A kinetic Monte Carlo run follows molecules adsorbing on and leaving $N$ identical, independent surface sites. If the coverage is recorded once per event, without weighting each state by how long it lasted, the average is biased. How many events can a run contain before this bias exceeds the statistical error of a properly time-weighted average?

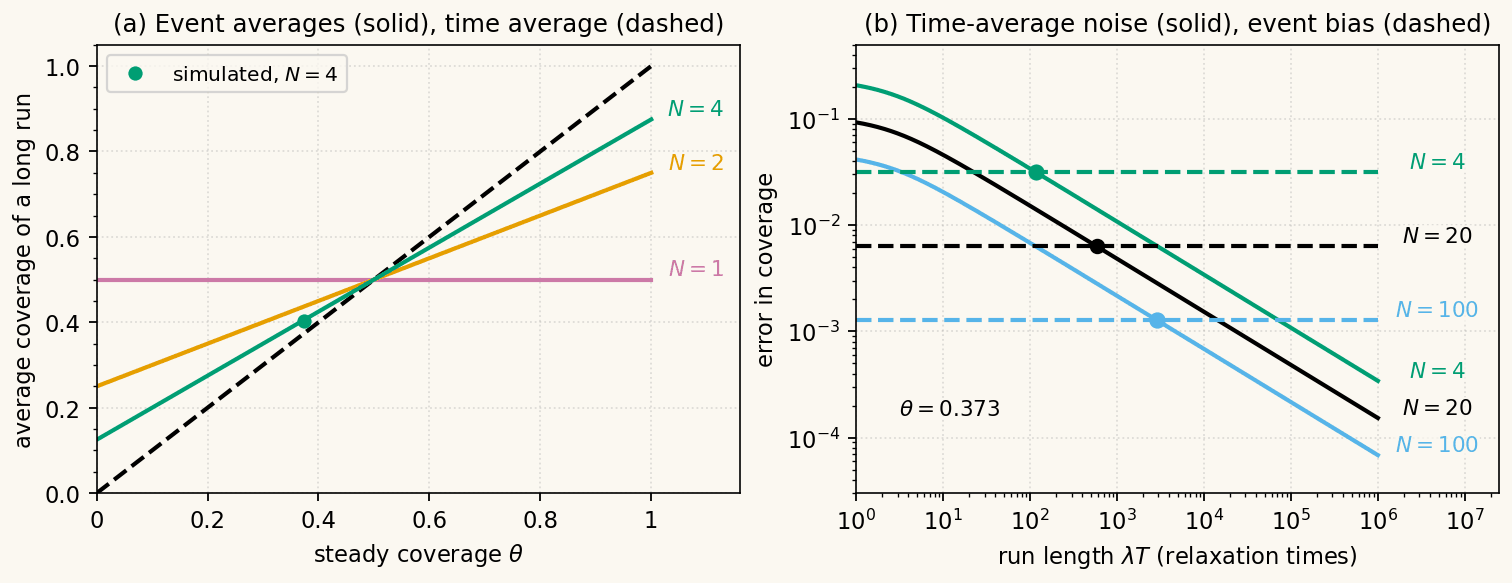

In panel (b), each marker shows where the two errors are equal. Run length is given as $\lambda T$, where $T$ is the simulated time and $\lambda$ is the sum of the filling and emptying rates of a site. I read the black marker at about 600 and the light blue one at about 3000, each to within 10%. Dividing by the number of sites gives the same result twice:

$$\frac{600}{20}=\frac{3000}{100}=30\pm3 .$$

The crossing therefore moves out in proportion to $N$. The bias falls as $1/N$ and the noise only as $1/\sqrt{N\lambda T}$, so a larger system needs a longer run to expose its smaller bias. The teal marker, not used so far, tests the rule: it should sit at $4\times30$.

To convert run length into events, note that in the steady state filling and emptying are equally frequent. Together they give $2\theta(1-\theta)$ events per site per relaxation time $1/\lambda$, which is 0.47 at the coverage $\theta=0.373$ used here. The number of events at the crossing is then

$$M \approx 0.47\,N\times 30N \approx 14\,N^2,$$

with the same 10% reading uncertainty.

For a new case, take 1000 sites at this coverage. The errors become equal after $(3.0\pm0.3)\times10^4$ relaxation times, or $(1.4\pm0.1)\times10^7$ events. Ten times more sites allow a hundred times more events before the bias dominates.

The prefactor 14 belongs to this coverage. In panel (a), find where the solid lines meet the dashed one: as $\theta$ approaches that value, the bias vanishes and the prefactor grows without limit.